Emitter push by neutral phosphorus–interstitial pairs

Problem

Phosphorus diffuses into a silicon wafer at 900 °C for a time t = 600 s. The source holds the active (substitutional) donor concentration at the surface at C_s = 3 × 10²⁰ cm⁻³, and the wafer contains no phosphorus at the start. The depth x is measured from the surface, and fluxes count as positive into the wafer. Below the emitter lies a boron base with a Gaussian profile, centred at x_B = 1000 nm, with initial peak concentration N_B = 5 × 10¹⁷ cm⁻³ and initial standard deviation σ₀ = 50 nm. The base is embedded in a uniform, immobile donor background N_C = 10¹⁶ cm⁻³, which forms the collector.

The crystal is treated as a model with the following assumed parameters at the process temperature. All numerical results are results of this model.

Intrinsic carrier concentration: n_i = 4 × 10¹⁸ cm⁻³
Intrinsic pair-mediated diffusivity of phosphorus: D_i = 10⁻¹⁵ cm²/s
Diffusivity of free self-interstitials: D_I = 10⁻⁶ cm²/s
Equilibrium concentration of free self-interstitials: C_I* = 10¹¹ cm⁻³
Intrinsic diffusivity of boron with the interstitials in equilibrium: D_B* = 10⁻¹⁵ cm²/s

The model rests on six premises.

1. Substitutional phosphorus P⁺, of concentration C, is immobile. Phosphorus moves as neutral pairs (PI)⁰, of concentration C_p and constant diffusivity D_p. The pairs are dilute, so that C also stands for the total phosphorus concentration.

2. The free self-interstitials I⁰, of concentration C_I, are neutral, and D_I and C_I* do not depend on the doping. The supersaturation is s = C_I/C_I*. The reaction P⁺ + e⁻ + I⁰ ⇌ (PI)⁰ is in local equilibrium.

3. The carriers obey Boltzmann statistics and the crystal is locally neutral. Boron and the background donors are treated as dilute and are left out of the balances of charge and of interstitials.

4. The surface keeps the interstitials in equilibrium: s = 1 at x = 0.

5. Interstitials, counted as free plus paired, are neither created nor destroyed in the bulk. Their distribution is quasi-steady, and their net flux into the depth of the wafer is zero.

6. Boron diffuses by way of interstitials, with diffusivity sD_B* in intrinsic material of uniform s.

(a) Derive the supersaturation s_deep beyond the emitter and evaluate it.

(b) Find the phosphorus concentration at which s is half of s_deep, and the effective diffusivity of phosphorus as a function of its concentration.

(c) Treating the base as a layer in an unbounded intrinsic medium with s = s_deep, find the emitter push: the extra depth of the base–collector junction compared with a region that has no emitter and in which s = 1. Repeat for C_s = 10²⁰ cm⁻³.

(d) Bound the phosphorus concentration at the centre of the base and at the base–collector junction, to check that these depths lie beyond the emitter.

(e) Replace the condition of zero net flux by a perfect interstitial sink at an assumed depth W = 0.005 cm, and find the supersaturation at the base.

Solution

(a) Supersaturation beyond the emitter

With an electron concentration n, the hole concentration is n_i²/n. Neutrality requires n − n_i²/n = C, so that

n = C/2 + √(C²/4 + n_i²).   (1)

The pairing reaction consumes one donor ion, one electron and one interstitial. The law of mass action therefore gives

C_p = K C_I C (n/n_i),   (2)

where the constant K has the unit cm³ and the factor 1/n_i has been split off for convenience.

Both mobile species are neutral and do not drift in the built-in electric field. Their fluxes are J_p = −D_p ∂C_p/∂x and J_I = −D_I ∂C_I/∂x. Introduce

u = D_p C_p = D_i s C (n/n_i),   D_i = D_p K C_I*,   A = D_I C_I*.   (3)

The quantities u and A both have the unit cm⁻¹ s⁻¹, and the fluxes become

J_p = −∂u/∂x,   J_I = −A ∂s/∂x.   (4)

For n = n_i and s = 1, equations (3) and (4) give J_p = −D_i ∂C/∂x. The combination D_p K C_I* is thus the intrinsic diffusivity listed in the data, and D_p and K are not needed separately.

Each pair carries one interstitial, and the pairing reaction conserves the sum of free and paired interstitials:

∂(C_I + C_p)/∂t = −∂(J_I + J_p)/∂x.

In the quasi-steady state of premise 5 the left side is set to zero. The net flux J_I + J_p is then independent of depth, and by the same premise its value is zero. With (4),

∂(As + u)/∂x = 0.   (5)

Define the dimensionless ratio

γ = D_i C (n/n_i)/A = C n/(n_i C₀),   C₀ = A/D_i.   (6)

Since u = Asγ, this ratio equals D_p C_p/(D_I C_I): it compares the transport capacity of the pairs with that of the free interstitials. Equation (5) states that s(1 + γ) has the same value at every depth. At the surface s = 1, and γ takes the value γ_s that belongs to C_s and to the surface electron concentration n_s. Hence

s(x) = (1 + γ_s)/(1 + γ(x)).   (7)

Beyond the emitter C tends to zero, and γ with it. This gives

s_deep = 1 + γ_s = 1 + D_i C_s (n_s/n_i)/(D_I C_I*).   (8)

The pairs carry interstitials inward and release them where the phosphorus returns to substitutional sites. With zero net flux, an equal flux of free interstitials must flow back to the surface, and this requires s to rise with depth. Equation (8) contains neither the time nor the shape of the phosphorus profile, and it depends on D_I and C_I* through their product.

For the given data, equation (1) yields n_s/n_i = 75.0. The two transport terms are

D_i C_s (n_s/n_i) = (10⁻¹⁵ cm²/s)(3 × 10²⁰ cm⁻³)(75.0) = 2.25 × 10⁷ cm⁻¹ s⁻¹,

A = (10⁻⁶ cm²/s)(10¹¹ cm⁻³) = 1.00 × 10⁵ cm⁻¹ s⁻¹.

Their units cancel in the ratio γ_s = 225, and

s_deep = 226.

The free interstitial concentration beyond the emitter is s_deep C_I* = 2.26 × 10¹³ cm⁻³.

(b) Supersaturation and diffusivity inside the emitter

By (7), s = s_deep/2 where γ = 1, that is, where Cn = n_i C₀. Neutrality gives Cn = n² − n_i², so at this point n² = n_i² + n_i C₀. The phosphorus concentration there is

C_half = n_i C₀/n = C₀/√(1 + C₀/n_i).   (9)

With C₀ = 1.00 × 10²⁰ cm⁻³ one finds C_half = 1.96 × 10¹⁹ cm⁻³. The supersaturation reaches half its deep value where the phosphorus has fallen to 6.54 % of its surface concentration.

Equation (7) also makes u a function of the local concentration:

u = A s_deep γ/(1 + γ) = A(s_deep − s).   (10)

The phosphorus flux can therefore be written J_p = −D_eff ∂C/∂x, with D_eff = du/dC. Differentiating the neutrality condition gives dn/dC = n²/(n² + n_i²), and so d(Cn)/dC = 2n dn/dC = 2n³/(n² + n_i²). In terms of y = n/n_i and r = n_i/C₀ we have γ = r(y² − 1), and

D_eff = D_i s_deep · 2y³/[(1 + y²)(1 + γ)²].   (11)

In the dilute tail y → 1 and γ → 0, so that D_eff → D_i s_deep = 2.26 × 10⁻¹³ cm²/s. At the surface (11) gives D_eff = 6.64 × 10⁻¹⁶ cm²/s. The diffusivity in the tail is thus 341 times that at the surface.

Between these limits D_eff passes through a maximum. Setting d ln D_eff/d ln y to zero gives

3 − 2y²/(1 + y²) − 4ry²/(1 − r + ry²) = 0.

Here r = 0.040. Because r < 1, both subtracted terms grow with y. The left side is positive at y = 1 and tends to −3 for large y, so there is a single root. Numerically it is y = 3.17, which corresponds to C = n_i(y − 1/y) = 1.14 × 10¹⁹ cm⁻³ and to

D_max = 7.03 × 10⁻¹³ cm²/s.

(c) Displacement of the base–collector junction

With uniform s the boron concentration N obeys ∂N/∂t = sD_B* ∂²N/∂x². The solution that starts from the given Gaussian is

N(x, t) = N_B (σ₀/σ) exp[−(x − x_B)²/(2σ²)],   σ² = σ₀² + 2sD_B* t.   (12)

The base–collector junction lies on the deep side of the peak, where N = N_C:

x_j = x_B + σ √(2 ln[N_B σ₀/(N_C σ)]).   (13)

Before the anneal σ = σ₀ and x_j = 1140 nm.

Without an emitter, s = 1 and 2D_B* t = 2(10⁻¹⁵ cm²/s)(600 s) = 120 nm². Then σ = 51.2 nm, and the junction moves to x_j = 1143 nm.

Under the emitter the boron diffusivity is s_deep D_B* = 2.26 × 10⁻¹³ cm²/s, and the variance grows by 2.71 × 10⁴ nm². Then σ = 172 nm, the peak falls to 1.45 × 10¹⁷ cm⁻³, and the junction moves to x_j = 1398 nm. The emitter push is the difference between the two final depths:

Δx_j = 255 nm.

The centre of the Gaussian (12) stays at x_B, so the push in this model comes from the faster broadening of the base.

For C_s ≫ n_i, equation (1) gives n_s ≈ C_s, and (8) becomes

s_deep − 1 ≈ D_i C_s²/(n_i D_I C_I*).   (14)

One factor C_s counts the donors available for pairing. The other comes from the electron that makes the pair neutral. Lowering C_s to 10²⁰ cm⁻³, one third of its former value, should therefore divide the excess s_deep − 1 by about 9. The full expression (8) gives s_deep = 26.0, an excess smaller by the factor 8.99. Equations (12) and (13) then give σ = 75.0 nm and a push of 55.9 nm.

How strongly does the push depend on the doping of the emitter? The figure shows Δx_j against C_s on logarithmic axes, for t = 600 s and the same base, with the two concentrations treated above marked. While the broadening is small compared with σ₀, the push follows the excess s_deep − 1 and grows roughly as C_s²; at higher C_s the curve becomes less steep, because σ grows only as the square root of the variance and the boron peak falls toward N_C.

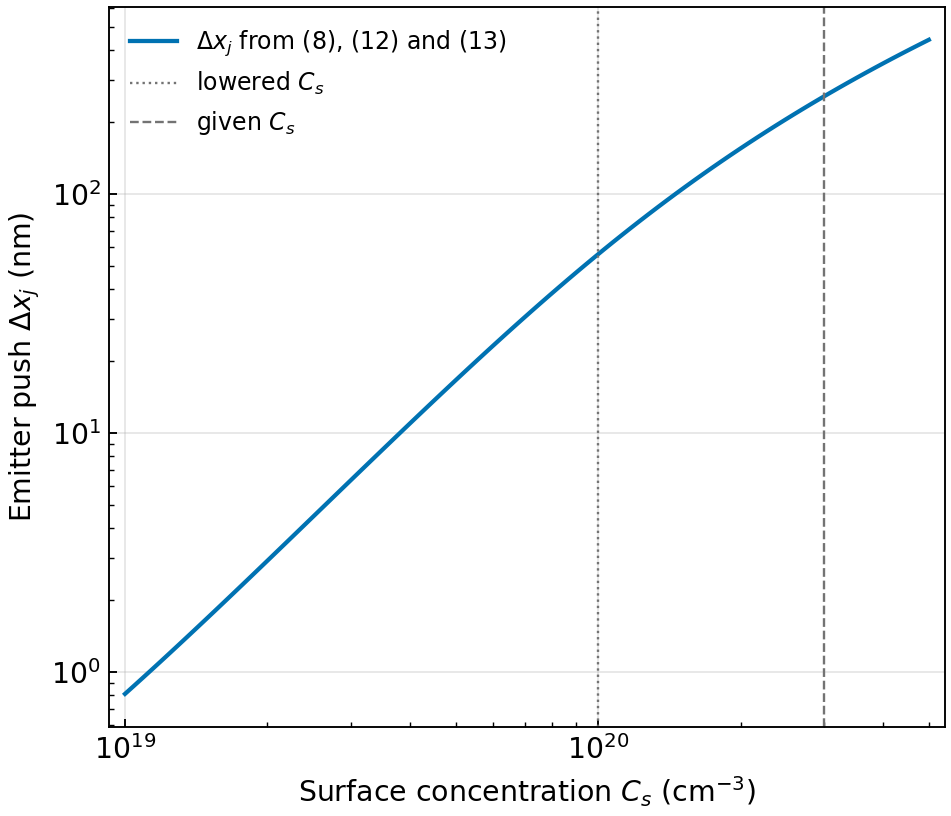

(d) Reach of the phosphorus

Return to C_s = 3 × 10²⁰ cm⁻³. Conservation of phosphorus reads ∂C/∂t = ∂²u/∂x², or, since du = D_eff dC,

∂u/∂t = D_eff ∂²u/∂x².   (15)

The surface value u = Aγ_s is constant and u is initially zero in the wafer, taken as a half-space. The solution is then a function of η = x/√t, and (15) becomes D_eff u″ = −(η/2)u′, with primes denoting derivatives with respect to η. This equation is linear and homogeneous in u′, so u′ keeps one sign, which is negative because u falls from Aγ_s to zero. It follows that ∂u/∂t = −ηu′/(2t) ≥ 0. By (15), ∂²u/∂x² ≥ 0 as well, and therefore

∂u/∂t ≤ D_max ∂²u/∂x².

By the maximum principle for the diffusion equation, u cannot exceed the solution with constant diffusivity D_max and the same initial and boundary values. That solution is Aγ_s erfc[x/(2√(D_max t))]. With (10),

s_deep − s ≤ εγ_s,   ε = erfc[x/(2√(D_max t))].   (16)

Equation (7) gives γ = (s_deep − s)/s, and (6) with n ≥ n_i gives C ≤ C₀γ. Together with (16) these imply

C ≤ C₀ εγ_s/(s_deep − εγ_s).   (17)

Since ε grows with time, the bounds at the end of the anneal also hold at all earlier times.

The length in (16) is 2√(D_max t) = 411 nm. At the centre of the base ε = 5.7 × 10⁻⁴, so s stays within 0.057 % of s_deep. The bound (17) on the phosphorus concentration there is 5.7 × 10¹⁶ cm⁻³, or 1.4 % of n_i. At the final base–collector junction ε = 1.5 × 10⁻⁶, and the bound is 1.5 × 10¹⁴ cm⁻³, or 1.5 % of N_C. At the base centre the supersaturation and the intrinsic condition used in (c) thus hold to within these margins, as does the condition N = N_C at the junction.

(e) A sink at finite depth

Let a plane at x = W, beyond the phosphorus, hold s = 1. In the quasi-steady state the net flux J = J_I + J_p = −∂(As + u)/∂x is still independent of depth, but it is no longer zero. The sum As + u = As(1 + γ) falls linearly from A(1 + γ_s) at the surface to A at the sink. Hence

J = Aγ_s/W,   s(1 + γ) = 1 + γ_s(1 − x/W).   (18)

Where γ is zero, the excess s − 1 is lower than the value from (8) by the fraction x/W, and (8) is recovered for W → ∞ at fixed x. With the assumed sink depth,

J = (2.25 × 10⁷ cm⁻¹ s⁻¹)/(0.005 cm) = 4.50 × 10⁹ cm⁻² s⁻¹.

At the centre of the base, with γ set to zero, the sink lowers the excess by x_B/W = 2.0 %, and the supersaturation is 222 instead of 226.